**Lecturer:** We will recover the valence and core radius of an empty-core ion from the energy and stress of its local pseudopotential in an anisotropic test density. Take a model wiring metal, face-centred cubic, with an assumed cube edge $L$ = 4.0 Å and one ion per cell of volume $\Omega=L^3/4$. The ion is an Ashcroft empty core: $v(r)=0$ for $r<r_c$ and $-Ze^2/r$ outside, where $e^2$ includes the factor $1/4\pi\varepsilon_0$. Neighbouring cores do not overlap. Find $Z$ and $r_c$.

**Student:** A stress is a derivative. What is held fixed?

**Lecturer:** A symmetric strain $\epsilon$ maps $\mathbf r$ to $(1+\epsilon)\mathbf r$, carrying ions and electron charge along. Define $\sigma_{ab}=\Omega^{-1}\partial E/\partial\epsilon_{ab}$ and the pressure $P=-\mathrm{tr}\,\sigma/3$. Write the density as $\sum_{\mathbf G}n(\mathbf G)e^{i\mathbf G\cdot\mathbf r}$, set $S(\mathbf G)=\Omega^{-1}\sum_Ie^{-i\mathbf G\cdot\mathbf R_I}$ for ions at $\mathbf R_I$, and let $v(G)=\int v(r)e^{-i\mathbf G\cdot\mathbf r}d^3r$. Then

$$E_{\rm loc}=\Omega\sum_{\mathbf G\ne0}n^*(\mathbf G)S(\mathbf G)v(G).$$

Strain preserves $\mathbf G\cdot\mathbf r$, hence $\Omega n(\mathbf G)$ and $\Omega S(\mathbf G)$. What changes is an overall factor $1/\Omega$ and each length $G$. With $\partial\Omega/\partial\epsilon_{ab}=\Omega\delta_{ab}$ and $\partial G/\partial\epsilon_{ab}=-G_aG_b/G$,

$$\Omega\sigma^{\rm loc}_{ab}=-\delta_{ab}E_{\rm loc}-\Omega\sum_{\mathbf G\ne0}n^*(\mathbf G)S(\mathbf G)\,v'(G)\frac{G_aG_b}{G}.$$

**Student:** You dropped $\mathbf G=0$, just where $v$ diverges.

**Lecturer:** Split the potential into $-Ze^2/r$ and a correction inside the core:

$$v(G)=-\frac{4\pi Ze^2}{G^2}+\frac{4\pi Ze^2}{G}\int_0^{r_c}\sin Gr\,dr=-\frac{4\pi Ze^2}{G^2}\cos Gr_c .$$

As $G\to0$ the correction tends to

$$\alpha=\int\left(v+\frac{Ze^2}{r}\right)d^3r=2\pi Ze^2r_c^2 .$$

For $N_e$ electrons and total ionic valence $Q$, the divergent Hartree, electron–ion and ion–ion terms add to $2\pi e^2(N_e-Q)^2/\Omega G^2$, which vanishes in a neutral cell. With the Hartree and point-ion Ewald energies each defined in a compensating uniform background, the remainder is the alpha-Z term,

$$E_\alpha=\frac{N_e}{\Omega}\sum_I\alpha_I .$$

**Student:** That is a constant shift of the potential. It can't push on anything.

**Lecturer:** It exerts no force on an ion, but it varies as $1/\Omega$. Therefore $\Omega\sigma^\alpha_{ab}=-\delta_{ab}E_\alpha$, and it adds the pressure $P_\alpha=E_\alpha/\Omega$.

Now put our ion at the origin and use the fixed test density $Z/\Omega+2n_1\cos gz$, with $g=4\pi/L$ and $n_1$ unknown. These results are made for the exercise, with independent errors; $L$ carries none. The stresses are $\sigma=\sigma^{\rm loc}+\sigma^\alpha$.

| Datum | Value | Standard uncertainty |
|---|---|---|
| $E_{\rm loc}$ (eV) | −0.368 | 0.002 |
| $\sigma_{xx}$ (GPa) | −173.7 | 0.1 |
| $\sigma_{zz}$ (GPa) | −157.6 | 0.1 |

**Student:** But $E_\alpha=2\pi e^2Z^2r_c^2/\Omega$ contains the product $Zr_c$. How can you separate the factors?

**Lecturer:** Through the anisotropy. The sum has two terms, $\mathbf G=\pm g\hat{\mathbf z}$, so $E_{\rm loc}=2n_1v(g)$. With $\theta=gr_c$ we have $gv'(g)/v(g)=-2-\theta\tan\theta$, giving

$$\Omega\sigma_{xx}=-E_{\rm loc}-E_\alpha,\qquad \Omega(\sigma_{zz}-\sigma_{xx})=E_{\rm loc}(2+\theta\tan\theta).$$

Both $Z$ and $n_1$ drop out of

$$f(\theta)\equiv\theta\tan\theta=y,\qquad y=\frac{\Omega(\sigma_{zz}-\sigma_{xx})}{E_{\rm loc}}-2 .$$

The data give $y$ = −6.369.

**Student:** That equation has infinitely many roots.

**Lecturer:** Non-overlapping cores require $r_c\le L/(2\sqrt2)$, so $\theta\le\sqrt2\,\pi<3\pi/2$. In that range negative $f$ confines $\theta$ to $(\pi/2,\pi)$. There $f$ rises from $-\infty$ to zero, with

$$f'(\theta)=\frac{2\theta+\sin2\theta}{2\cos^2\theta}>0 .$$

The root is unique: $\theta$ = 1.854. The transverse stress gives $E_\alpha=-\Omega\sigma_{xx}-E_{\rm loc}$ = 17.71 eV, and then

$$r_c=\frac{\theta}{g},\qquad Z=\frac1{r_c}\sqrt{\frac{\Omega E_\alpha}{2\pi e^2}},\qquad n_1=-\frac{g^2E_{\rm loc}}{8\pi Ze^2\cos\theta}.$$

Solving $f(\theta)=y$ means finding where $\theta\tan\theta$, plotted here from just above $\pi/2$ to $\pi$, meets the level $y$ = −6.369 set by the data. The curve rises throughout and crosses that level once, at $\theta$ = 1.854. It is steep there, with $f'$ = 20.3, so a change in $y$ moves the root only a little.

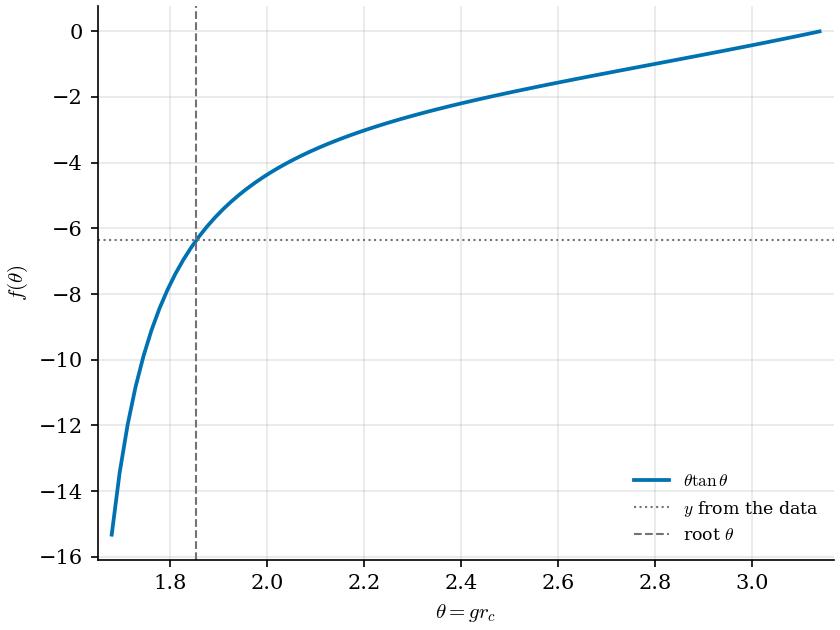

**Student:** You subtracted two large stresses. Their difference is uncertain by 0.88%. Doesn't that spoil the radius?

**Lecturer:** Differentiate the solution. To first order in the errors,

$$\delta\theta=\frac{\Omega(\delta\sigma_{zz}-\delta\sigma_{xx})-(y+2)\,\delta E_{\rm loc}}{E_{\rm loc}\,f'(\theta)},\qquad \frac{\delta r_c}{r_c}=\frac{\delta\theta}{\theta},$$

$$\frac{\delta Z}{Z}=-\frac{\Omega\,\delta\sigma_{xx}+\delta E_{\rm loc}}{2E_\alpha}-\frac{\delta\theta}{\theta},\qquad \frac{\delta n_1}{n_1}=\frac{\delta E_{\rm loc}}{E_{\rm loc}}-\frac{\delta Z}{Z}+\tan\theta\,\delta\theta .$$

The relative error of the difference reaches $r_c$ multiplied by $|y+2|/(\theta f')$ = 0.12, so it is reduced. Because one datum can enter by several routes, raise each by its uncertainty in turn, keeping signs, and then add each column in quadrature.

| Datum raised | $\delta r_c/r_c$ (%) | $\delta Z/Z$ (%) | $\delta n_1/n_1$ (%) |
|---|---|---|---|
| $E_{\rm loc}$ | -0.063 | 0.057 | -0.199 |
| $\sigma_{xx}$ | 0.072 | -0.100 | -0.359 |
| $\sigma_{zz}$ | -0.072 | 0.072 | 0.387 |
| Combined | 0.120 | 0.136 | 0.564 |

The model has $r_c$ = 0.5902 ± 0.0007 Å, $Z$ = 2.999 ± 0.004 and $n_1$ = -0.01197 ± 0.00007 Å⁻³.

**Student:** Three data, three unknowns. Couldn't I fit them without $E_\alpha$?

**Lecturer:** No. You would need $\sigma_{xx}=-E_{\rm loc}/\Omega$ = 3.69 GPa whatever the parameters, and the datum has the opposite sign. With $E_\alpha$, the valence lies within one uncertainty of 3, although we never required an integer. Since $\sigma_{yy}=\sigma_{xx}$, the pressure is

$$P=\frac{E_{\rm loc}}{3\Omega}(1-\theta\tan\theta)+\frac{E_\alpha}{\Omega}.$$

Of its 168.3 GPa, the nonzero wave vectors supply -9.1 GPa and the alpha-Z term supplies 177.4 GPa.